# Ward–Takahashi identity, $Z_1=Z_2$ and charge universality

**Conventions.** Units are Heaviside–Lorentz with $\hbar=c=1$. The metric is $(+,-,-,-)$, $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$, $\hat p=\gamma^\mu p_\mu$ and $\int_p=\int d^4p/(2\pi)^4$. Fields are expanded as $\psi(x)=\int_p e^{-ipx}\psi(p)$, and $\bar\psi(p)$ is the Dirac conjugate of $\psi(p)$. Dirac fields $\psi_a$ have bare masses $m_{0a}$ and bare charges $Q_ae_0$. The action is $I=I_{\rm inv}+I_b$, with

$$I_{\rm inv}=\int d^4x\Big[\sum_a\bar\psi_a(i\gamma^\mu\partial_\mu-Q_ae_0\hat A-m_{0a})\psi_a-\tfrac14F_{\mu\nu}F^{\mu\nu}\Big],$$

$$I_b=\int d^4x\Big[-\frac{(\partial\cdot A)^2}{2\zeta}+\tfrac12m_\gamma^2A_\mu A^\mu\Big].$$

Here $\zeta$ is the gauge parameter and the photon mass $m_\gamma$ is an infrared regulator. $I_{\rm inv}$ is invariant under

$$\delta\psi_a=-iQ_a\theta\psi_a,\qquad\delta\bar\psi_a=iQ_a\theta\bar\psi_a,\qquad\delta A_\mu=\partial_\mu\theta/e_0.\tag{1}$$

Further gauge-invariant terms, such as couplings to neutral scalar fields, may be added to $I_{\rm inv}$ if they do not mix the species. Up to Problem 6 they also respect Lorentz invariance and parity. The ultraviolet regulator is taken to preserve (1), in the action and in the measure. The species index is dropped where one species is meant.

## Problem 1. Symmetry of the effective action

Let $I_{\rm eff}$ be the generating functional of one-particle-irreducible (1PI) functions. Show that $I_{\rm eff}-I_b$ is invariant under (1).

**Solution.** Start from

$$\mathcal Z=\int\mathcal DA\,\mathcal D\bar\psi\,\mathcal D\psi\;\exp i\Big[I+\int d^4x\,(J\cdot A+\bar\eta\psi+\bar\psi\eta)\Big].$$

Use (1) as a change of integration variables. $\mathcal Z$, the measure and $I_{\rm inv}$ do not change, so

$$\Big\langle\delta I_b+\int d^4x\,(J\cdot\delta A+\bar\eta\,\delta\psi+\delta\bar\psi\,\eta)\Big\rangle=0,$$

$$\delta I_b=\frac1{e_0}\int d^4x\Big[-\frac{(\partial\cdot A)\,\Box\theta}{\zeta}+m_\gamma^2A\cdot\partial\theta\Big].$$

Every term is at most linear in the fields. The average is therefore obtained by inserting the mean fields, for which we keep the same letters.

The effective action is the Legendre transform $I_{\rm eff}=-i\ln\mathcal Z-\int d^4x\,(J\cdot A+\bar\eta\psi+\bar\psi\eta)$. Neutral fields are transformed likewise and do not vary under (1). A change of the mean fields gives

$$\delta I_{\rm eff}=-\int d^4x\,(J\cdot\delta A+\bar\eta\,\delta\psi+\delta\bar\psi\,\eta).$$

Comparison with the averaged equation yields

$$\delta(I_{\rm eff}-I_b)=0.\tag{2}$$

## Problem 2. The two identities

Define the full propagator $iS(p)$, the 1PI vertex $\Gamma^\mu$ and the polarisation tensor $\Pi^{\mu\nu}$ by

$$\begin{aligned}I_{\rm eff}-I_b={}&\int_p\bar\psi(p)S^{-1}(p)\psi(p)-Qe_0\int_p\int_q\bar\psi(p+q)\Gamma^\mu(p+q,p)A_\mu(q)\psi(p)\\&+\tfrac12\int_qA_\mu(-q)\big[q^\mu q^\nu-q^2g^{\mu\nu}+\Pi^{\mu\nu}(q)\big]A_\nu(q)+\dots\end{aligned}$$

Find the constraints that (2) puts on $\Gamma^\mu$ and $\Pi^{\mu\nu}$, and the form of the full photon propagator.

**Solution.** In momentum space (1) reads

$$\delta\psi(p)=-iQ\int_q\theta(q)\psi(p-q),\quad\delta\bar\psi(p)=iQ\int_q\theta(q)\bar\psi(p+q),\quad\delta A_\mu(q)=-\frac{iq_\mu\theta(q)}{e_0}.$$

Equation (2) holds at each order in the fields. The coefficient of $\theta(q)\,\bar\psi(p+q)\cdots\psi(p)$ is $iQ\,[S^{-1}(p)-S^{-1}(p+q)+q_\mu\Gamma^\mu]$. For $Q\ne0$ its vanishing is the **Ward–Takahashi identity**

$$q_\mu\Gamma^\mu(p+q,p)=S^{-1}(p+q)-S^{-1}(p).\tag{3}$$

The term of order $\theta A$ comes from the part quadratic in $A$. The Maxwell kernel is transverse by itself, which leaves

$$q_\mu\Pi^{\mu\nu}(q)=0.\tag{4}$$

Lorentz invariance then gives $\Pi^{\mu\nu}=(q^2g^{\mu\nu}-q^\mu q^\nu)\,\Pi(q^2)$. Restore $I_b$ and invert the transverse and longitudinal parts separately. The photon propagator is $-iD_{\mu\nu}$, with

$$D_{\mu\nu}=\frac{g_{\mu\nu}-q_\mu q_\nu/q^2}{q^2[1-\Pi(q^2)]-m_\gamma^2}+\frac{\zeta\,q_\mu q_\nu/q^2}{q^2-\zeta m_\gamma^2}.\tag{5}$$

The longitudinal part contains no $\Pi$, so it receives no radiative correction.

## Problem 3. The identities at one loop

Write $S^{-1}=\hat p-m_0-\Sigma$, $\Gamma^\mu=\gamma^\mu+\Lambda^\mu$ and $S_0(l)=(\hat l-m_0)^{-1}$. Verify (3) and (4) at order $e_0^2$.

**Solution.** With vertex $-iQe_0\gamma^\mu$, fermion line $iS_0$ and free photon line $-iD^0_{\alpha\beta}$,

$$\begin{aligned}\Sigma(p)&=-iQ^2e_0^2\int_k\gamma^\alpha S_0(p-k)\gamma^\beta D^0_{\alpha\beta}(k),\\\Lambda^\mu(p+q,p)&=-iQ^2e_0^2\int_k\gamma^\alpha S_0(p+q-k)\gamma^\mu S_0(p-k)\gamma^\beta D^0_{\alpha\beta}(k),\\\Pi^{\mu\nu}(q)&=iQ^2e_0^2\int_l{\rm tr}\,[\gamma^\nu S_0(l+q)\gamma^\mu S_0(l)].\end{aligned}\tag{6}$$

The last line is the contribution of one species. Since $\hat q=S_0^{-1}(l+q)-S_0^{-1}(l)$,

$$S_0(l+q)\,\hat q\,S_0(l)=S_0(l)-S_0(l+q).$$

Put $l=p-k$ in the vertex. Then $q_\mu\Lambda^\mu=\Sigma(p)-\Sigma(p+q)$, and adding $\hat q$ gives (3). This step holds for any $D^0_{\alpha\beta}$ that makes the integrals converge.

In the closed loop, $q_\mu\Pi^{\mu\nu}$ is proportional to $\int_l{\rm tr}\,\gamma^\nu[S_0(l)-S_0(l+q)]$. It vanishes when the regulator permits the shift $l\to l-q$ in the second term, as dimensional regularisation does.

## Problem 4. $Z_1=Z_2$ and $F_1(0)=1$

Keep $m_\gamma>0$. Assume that $S$ has an isolated pole, $S\to Z_2/(\hat p-m)$, and that $\Gamma^\mu$ is continuous at $q=0$. For spinors with $\hat pu=mu$ define $Z_1$ by

$$\bar u\,\Gamma^\mu(p,p)\,u=Z_1^{-1}\,\bar u\gamma^\mu u.$$

Relate $Z_1$ to $Z_2$ and find the Dirac form factor at $q=0$.

**Solution.** Put $q=tn$ in (3), divide by $t$ and let $t\to0$. The direction $n$ is arbitrary, so

$$\Gamma^\mu(p,p)=\frac{\partial S^{-1}(p)}{\partial p_\mu}.\tag{7}$$

Lorentz invariance and parity allow $S^{-1}=a(p^2)\hat p-b(p^2)$. The pole condition is $ma=b$ at $p^2=m^2$. Differentiating with respect to $\hat p$, with $p^2=\hat p^2$, gives the residue:

$$Z_2^{-1}=a+2m(ma'-b').$$

Primes denote $d/dp^2$, taken at $m^2$. On the other hand (7) gives $\Gamma^\mu(p,p)=a\gamma^\mu+2p^\mu(a'\hat p-b')$. Use $p^\mu\bar uu=m\,\bar u\gamma^\mu u$:

$$\bar u\,\Gamma^\mu(p,p)\,u=[a+2m(ma'-b')]\,\bar u\gamma^\mu u.$$

The bracket is $Z_2^{-1}$. Hence

$$Z_1=Z_2.\tag{8}$$

By the LSZ reduction formula each external fermion leg supplies $\sqrt{Z_2}$. Between on-shell spinors the vertex has three possible structures: $\gamma^\mu$, $i\sigma^{\mu\nu}q_\nu$ and $q^\mu$, where $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$. Because $S^{-1}$ annihilates on-shell spinors, (3) gives $q_\mu\,\bar u'\Gamma^\mu u=0$. The first two structures satisfy this, and it removes the third:

$$Z_2\,\bar u'\,\Gamma^\mu(p+q,p)\,u=\bar u'\Big[\gamma^\mu F_1(q^2)+\frac{i\sigma^{\mu\nu}q_\nu}{2m}F_2(q^2)\Big]u.$$

At $q=0$,

$$F_1(0)=Z_2/Z_1=1.\tag{9}$$

The $F_2$ term vanishes identically on contraction with $q_\mu$, so (3) does not fix it.

## Problem 5. $Z_1$ and $Z_2$ computed separately

Take $\zeta=1$ and regulate the photon line with a large mass $M$:

$$D^0_{\alpha\beta}=g_{\alpha\beta}\Big[\frac1{k^2-m_\gamma^2}-\frac1{k^2-M^2}\Big].$$

Compute both constants from (6) to first order in $\alpha_0=Q^2e_0^2/4\pi$, and compare them.

**Solution.** To this order $m_0=m$ inside the loops. Give the photon denominator the Feynman parameter $x$ and put $l=p-k=\ell+xp$. The combined denominator is $\ell^2-\Delta$, with

$$\Delta_\gamma=(1-x)m^2+xm_\gamma^2-x(1-x)p^2,$$

and $\Delta_M$ is the same with $M$ in place of $m_\gamma$. Abbreviate

$$L=\ln\frac{\Delta_M}{\Delta_\gamma},\qquad U=m^2\Big(\frac1{\Delta_\gamma}-\frac1{\Delta_M}\Big).$$

After Wick rotation, the regulated integrals of $(\ell^2-\Delta)^{-2}$ and of $\ell^2(\ell^2-\Delta)^{-3}$ both equal $iL/16\pi^2$. Also $\int_\ell(\ell^2-\Delta)^{-3}=-i/(32\pi^2\Delta)$.

*Self-energy.* The numerator is $\gamma^\alpha(\hat l+m)\gamma_\alpha=4m-2\hat l$, and the term odd in $\ell$ drops out:

$$\Sigma(p)=\frac{\alpha_0}{2\pi}\int_0^1dx\,(2m-x\hat p)\,L.$$

So $Z_2^{-1}=1-\Sigma'$, where the derivative with respect to $\hat p$ at $\hat p=m$ is

$$\Sigma'=\frac{\alpha_0}{2\pi}\int_0^1dx\,\big[-xL+2x(1-x)(2-x)U\big].\tag{10}$$

*Vertex.* At $q=0$ the fermion denominator is squared, which gives the Feynman weight $2(1-x)$. The numerator is $-2\hat l\gamma^\mu\hat l+8ml^\mu-2m^2\gamma^\mu$. Averaged over the directions of $\ell$ and placed between spinors, it becomes $\gamma^\mu[\ell^2-2(1-4x+x^2)m^2]$. So $Z_1^{-1}=1+\delta_1$, with

$$\delta_1=\frac{\alpha_0}{2\pi}\int_0^1dx\,(1-x)\big[L+(1-4x+x^2)U\big].\tag{11}$$

*Comparison.* On shell each $\Delta$ obeys $x\,d\Delta/dx=\Delta-(1-x^2)m^2$. Hence $x\,dL/dx=(1-x^2)U$, and the two integrands add to

$$(1-2x)L+(1-x)(1-x^2)U=\frac d{dx}\big[x(1-x)L\big].$$

The bracket vanishes at both ends, so $\delta_1=-\Sigma'$. This is (8) at first order.

For numbers, take a model with two species and set $\alpha_0$ equal to the fine-structure constant. In units of the lighter mass, assume a heavier mass of 10, a photon mass of 0.1 and a regulator mass of 100.

| Species | $Z_2-1=\Sigma'$, from (10) | $Z_1-1=-\delta_1$, from (11) |
|---|---|---|
| light | −0.002098 | −0.002098 |
| heavy | 0.005442 | 0.005442 |

Each constant depends on the species. Their ratio does not.

## Problem 6. Charge universality

Assume that $\Pi(q^2)$ is regular at $q^2=0$ and that $\Pi(0)$ has a finite limit as $m_\gamma\to0$. Define the physical charges by the strength of one-photon exchange at small $q$. Express them through the bare charges.

**Solution.** Define $Z_3=1/[1-\Pi(0)]$. To first order in $q^2$ the transverse denominator in (5) is $(q^2-Z_3m_\gamma^2)/Z_3$. The pole moves to $q^2=0$ as $m_\gamma\to0$: under the stated premise, (4) prevents the interaction from generating a photon mass.

Scatter species $a$ on species $b$. The $q_\mu q_\nu$ terms of (5) drop out, since $q_\mu\,\bar u'\Gamma^\mu u=0$. Each fermion line supplies $-iQe_0Z_2\,\bar u'\Gamma^\mu u$, which tends to $-iQe_0(Z_2/Z_1)\,\bar u\gamma^\mu u$. At small $q$ the exchange amplitude is therefore

$$i\mathcal M=\frac{i\,e_ae_b\,(\bar u_a\gamma^\mu u_a)(\bar u_b\gamma_\mu u_b)}{q^2-Z_3m_\gamma^2},\qquad e_a=Q_ae_0\sqrt{Z_3}\,\frac{Z_{2a}}{Z_{1a}}.$$

Equation (8) holds for each species and for every $m_\gamma>0$, so the last factor remains 1 in the limit $m_\gamma\to0$:

$$e_a=Q_ae,\qquad e=\sqrt{Z_3}\,e_0.\tag{12}$$

All species contribute to $Z_3$, but it is a property of the photon propagator and multiplies every charge alike. Thus $e_a/e_b=Q_a/Q_b$, whatever the masses and the other gauge-invariant interactions. The numbers $Q_a$ themselves are inputs, which the identity does not determine.

With the renormalised field $A_R=A/\sqrt{Z_3}$, (12) also gives $e_0A=eA_R$. The covariant derivative keeps its form under renormalisation.

## Problem 7. The identity at a Fermi surface

Replace the Dirac field by a minimally coupled band electron in a normal metal at zero temperature. Its energy $\xi_{\mathbf k}$ is measured from the Fermi level, and $\mathbf v=\nabla_{\mathbf k}\xi_{\mathbf k}$. Phonons are a neutral scalar field coupled to the electron density. Assume bounded vertices and a self-energy that is differentiable at the Fermi surface. What replaces (7) and (9)?

**Solution.** The derivation of (3) used gauge invariance and made no use of Lorentz invariance. With $G^{-1}(E,\mathbf k)=E-\xi_{\mathbf k}-\Sigma(E,\mathbf k)$ it gives

$$\omega\Gamma^0-\mathbf q\cdot\boldsymbol\Gamma=G^{-1}(E+\omega,\mathbf k+\mathbf q)-G^{-1}(E,\mathbf k).\tag{13}$$

The vertices are irreducible with respect to phonon lines as well as photon lines. At small $\mathbf q$ their bare values are $\Gamma_0^\mu=(1,\mathbf v)$.

The quasiparticle pole $G^{-1}(E_{\mathbf k},\mathbf k)=0$ has residue and velocity

$$Z=(1-\partial_E\Sigma)^{-1},\qquad\mathbf v^*=Z(\mathbf v+\nabla_{\mathbf k}\Sigma).$$

Continuity at $\omega=\mathbf q=0$ is not assumed here, so two limits must be kept apart.

*Dynamic limit:* set $\mathbf q=0$, then let $\omega\to0$. Equation (13) gives $\Gamma^0_{\rm dyn}=1-\partial_E\Sigma$.

*Static limit:* set $\omega=0$, then let $\mathbf q\to0$ along a unit vector $\mathbf n$. Equation (13) gives $\mathbf n\cdot\boldsymbol\Gamma_{\rm stat}=\mathbf n\cdot(\mathbf v+\nabla_{\mathbf k}\Sigma)$.

Multiply by the factor $Z$ from the two external legs:

$$Z\,\Gamma^0_{\rm dyn}=1,\qquad Z\,\mathbf n\cdot\boldsymbol\Gamma_{\rm stat}=\mathbf n\cdot\mathbf v^*.\tag{14}$$

The first relation takes the place of $F_1(0)=1$: the quasiparticle couples to a uniform, slowly oscillating potential with the full electron charge. The static value of $\Gamma^0$ is not fixed by (13), because its coefficient $\omega$ vanishes.

## Problem 8. Mass renormalisation by phonons

Take an isotropic band with constant density of states, and integrate $\xi$ symmetrically over the whole real axis. Let the coupling and the phonon propagator be independent of momentum. Define the model by the one-phonon exchange diagram with the full $G$. At imaginary energy $E=i\epsilon$,

$$\Sigma(i\epsilon)=\int\frac{d\epsilon'}{2\pi}K(\epsilon-\epsilon')\int d\xi\,G(i\epsilon',\xi),\qquad K(s)=\int_0^\infty d\Omega\,\frac{2\Omega\,\alpha^2F(\Omega)}{\Omega^2+s^2}.$$

The fixed function $\alpha^2F\ge0$ is the phonon spectrum weighted by the squared coupling and the density of states per spin. The coupling constant is $\lambda=K(0)$.

Find $Z$ and the effective mass. Then find $\Sigma$ at real energy for the Debye form, $\alpha^2F=\lambda\Omega^2/\Omega_D^2$ below $\Omega_D$ and zero above.

**Solution.** Suppose that ${\rm Im}\,[i\epsilon'-\Sigma(i\epsilon')]$ has the sign of $\epsilon'$. Then $\int d\xi\,G=-i\pi\,{\rm sgn}\,\epsilon'$. Since $K$ is even,

$$\Sigma(i\epsilon)=-i\int_0^\epsilon K(s)\,ds=-2i\int_0^\infty d\Omega\,\alpha^2F(\Omega)\arctan\frac\epsilon\Omega.\tag{15}$$

As $K>0$, this confirms the supposed sign. At small energy $\Sigma=-\lambda E$, with no dependence on $\mathbf k$. Define the band mass $m_b=k_F/v_F$ and the effective mass $m^*=k_F/v^*$, where $k_F$ and $v_F$ are the Fermi momentum and the band velocity there. Then

$$Z=\frac1{1+\lambda},\qquad v^*=\frac{v_F}{1+\lambda},\qquad\frac{m^*}{m_b}=1+\lambda.\tag{16}$$

Continue (15) by $i\epsilon\to E+i0$:

$$\Sigma(E)=\int_0^\infty d\Omega\,\alpha^2F(\Omega)\ln\frac{\Omega-E-i0}{\Omega+E}.$$

For the Debye form and $0<y=E/\Omega_D<1$, integration by parts gives

$$\Sigma(E)=-\frac{\lambda\Omega_D}3\Big[y+\ln\frac{1+y}{1-y}+y^3\ln\Big(\frac1{y^2}-1\Big)+i\pi y^3\Big].\tag{17}$$

The imaginary part is of order $E^3$, so the quasiparticle pole becomes sharp at the Fermi surface.

## Problem 9. The vertex of the same model

Inserting an external field into the internal line of $\Sigma$, with $\delta G=G\,\Gamma\,G$ per unit perturbation, generates the ladder equation for $\Gamma^\mu$. Take a transfer $\omega=iw$ with $w>0$, and $q=|\mathbf q|\ll k_F$. Linearise the band: $\xi_{\mathbf k+\mathbf q}=\xi+u$, with $u=v_Fq\cos\vartheta$. Verify (13), and solve the equation at low frequency.

**Solution.** Let $\langle\cdots\rangle$ be the average over the direction of the internal momentum. The ladder equation is

$$\Gamma^\mu(\epsilon)=\Gamma_0^\mu+\int\frac{d\epsilon'}{2\pi}K(\epsilon-\epsilon')\Big\langle\int d\xi\,G(i\epsilon'+iw,\xi+u)\,\Gamma^\mu(\epsilon')\,G(i\epsilon',\xi)\Big\rangle.$$

By (15), the difference of inverse propagators is

$$G^{-1}(i\epsilon+iw,\xi+u)-G^{-1}(i\epsilon,\xi)=iwR(\epsilon)-u,\qquad R(\epsilon)=1+\frac1w\int_\epsilon^{\epsilon+w}K(s)\,ds.$$

The two poles in $\xi$ lie on opposite sides of the real axis for $-w<\epsilon'<0$. There the $\xi$ integral of $GG$ is $2\pi i/[iwR(\epsilon')-u]$, and elsewhere it is zero. Hence

$$\Gamma^\mu(\epsilon)=\Gamma_0^\mu+\int_{-w}^0d\epsilon'\,K(\epsilon-\epsilon')\Big\langle\frac{i\,\Gamma^\mu(\epsilon')}{iwR(\epsilon')-u}\Big\rangle.\tag{18}$$

*The identity.* The combination $X=iw\Gamma^0-\mathbf q\cdot\boldsymbol\Gamma$ obeys (18) with the source $iw-u$. Try $X=iwR-u$. The denominator cancels, the integral term becomes $iw(R-1)$, and the equation is satisfied.

This bounded solution is unique. Indeed $1\le R\le1+\lambda$ and $|iwR-u|\ge wR$. The integral term thus maps a function bounded by $BR$, with $B$ constant, to one bounded by $B(R-1)\le BR\,\lambda/(1+\lambda)$. It is a contraction, and (13) follows.

*Low frequency.* Let $\epsilon$ and $w$ tend to zero at fixed $r=v^*q/w$. Then $K\to\lambda$ and $R\to1+\lambda$. The angular averages reduce to

$$h=\Big\langle\frac{iwR}{iwR-u}\Big\rangle=\frac{\arctan r}r,\qquad\Big\langle\frac u{iwR-u}\Big\rangle=h-1.$$

Write $\boldsymbol\Gamma=\mathbf v+C\,\mathbf n$, with $\mathbf n=\mathbf q/q$. Equation (18) becomes

$$\Gamma^0=1+\frac{\lambda h}{1+\lambda}\Gamma^0,\qquad qC=iw\lambda(h-1)+\frac{\lambda h}{1+\lambda}\,qC,$$

with the solution

$$\Gamma^0=\frac{1+\lambda}{1+\lambda-\lambda h},\qquad qC=-iw\lambda(1-h)\,\Gamma^0.\tag{19}$$

For every $r$ these satisfy $iw\Gamma^0-qC=iw(1+\lambda)$, as (13) requires.

In the dynamic limit $r\to0$, so $h\to1$ and $\Gamma^0\to1+\lambda=1/Z$. In the static limit $r\to\infty$, so $h\to0$, $\Gamma^0\to1$ and $C\to0$. Both relations (14) hold. The two values of $\Gamma^0$ differ, so the continuity assumed in Problem 4 fails at the Fermi surface of this model.

A smooth step, located where $v^*q$ is comparable to $w$, joins the dynamic plateau $\Gamma^0=1+\lambda$ to the static value $\Gamma^0=1$. The curves show $\Gamma^0$ from (19) against $r=v^*q/w$ for the assumed couplings $\lambda$ = 0.500, 1 and 1.5. The height of the step is $\lambda$, and it remains however small $w$ and $q$ become, since only their ratio enters.

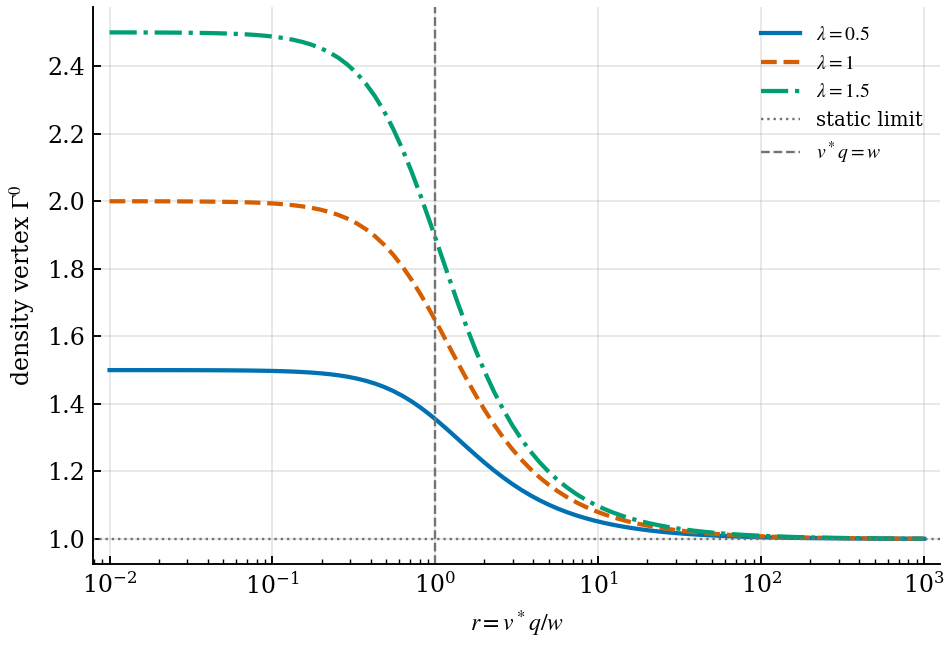

## Problem 10. A model of lead

Describe normal-state Pb by the model of Problems 8 and 9. Use two compiled values: the Debye temperature $\Theta_D$ = 105 K (Wikipedia) and the room-temperature elastic constant $C_{11}$ = 49.66 GPa (Blaschke). Both are carried over unchanged to zero temperature.

Assume a coupling $\lambda$ = 1.5, a band velocity $v_F$ = 10⁶ m/s and a mass density $\rho$ = 11000 kg/m³. Results that depend on these three parameters belong to the model.

(a) Find the residue, the effective mass and the quasiparticle charge.

(b) Find $\Gamma^0$ at $\mathbf q=0$ for a transition from the Fermi level with energy transfer $\omega$ = 1 meV.

(c) A longitudinal sound wave along [100] couples to the electron density with strength $g$. Find its vertex and its coupling to a quasiparticle at low frequency.

**Solution.** (a) From (16), $Z$ = 0.400, $m^*/m_b$ = 2.50 and $v^*$ = 4.00 × 10⁵ m/s. From (19), $\Gamma^0_{\rm dyn}$ = 2.50. The quasiparticle charge in units of the electron charge is $Z\Gamma^0_{\rm dyn}=1$. Keeping $\Sigma$ but dropping the vertex correction would give 0.400 instead, in conflict with (14).

(b) The phonon cutoff is $\Omega_D=k_B\Theta_D$ = 9.05 meV, so $y=\omega/\Omega_D$ = 0.111. Since $\Sigma(0)=0$, (13) gives

$$\Gamma^0=1-\frac{\Sigma(\omega)}\omega.$$

With (17), the real part is 2.531 and the imaginary part is 0.019. The real part exceeds the limit $1+\lambda$ by 1.2 per cent. The identity has supplied the vertex from the self-energy, with no integral equation to solve.

(c) The wave couples to the density, as a scalar potential does. Its irreducible vertex is therefore $g\Gamma^0$, and its coupling to a quasiparticle is $gZ\Gamma^0$.

In a cubic crystal the longitudinal speed along [100] is $c_s=\sqrt{C_{11}/\rho}$, here 2120 m/s. On the sound dispersion $\omega=c_sq$, the ratio $\beta=\omega/(v^*q)=c_s/v^*$ equals 0.00531, independent of frequency. Continue $iw\to\omega+i0$ in $h$. For $\beta<1$,

$$h=\Big\langle\frac\beta{\beta+i0-\cos\vartheta}\Big\rangle=\frac\beta2\Big[\ln\frac{1+\beta}{1-\beta}-i\pi\Big].$$

Insert this in (19). To first order in $\beta$,

$$\Gamma^0=1-\frac{i\pi}2\,\lambda\,\frac{c_s}{v_F}.$$

The unexpanded expression has real part 0.99999 and imaginary part -0.00501. The vertex correction is below one per cent although $\lambda>1$, because it carries the factor $c_s/v_F$.

| Low-frequency probe | $\lvert\Gamma^0\rvert$ | $\lvert Z\Gamma^0\rvert$ |
|---|---|---|
| uniform potential, $v^*q\ll\omega$ | 2.500 | 1.000 |
| sound wave, $\omega=c_sq$ | 1.000 | 0.400 |

In this model of Pb the phonons multiply the electron mass by 2.50 and reduce the coupling of a quasiparticle to sound to 0.400 of $g$. The quasiparticle charge is unchanged, because in the dynamic limit the Ward–Takahashi identity makes the vertex cancel the residue $Z$.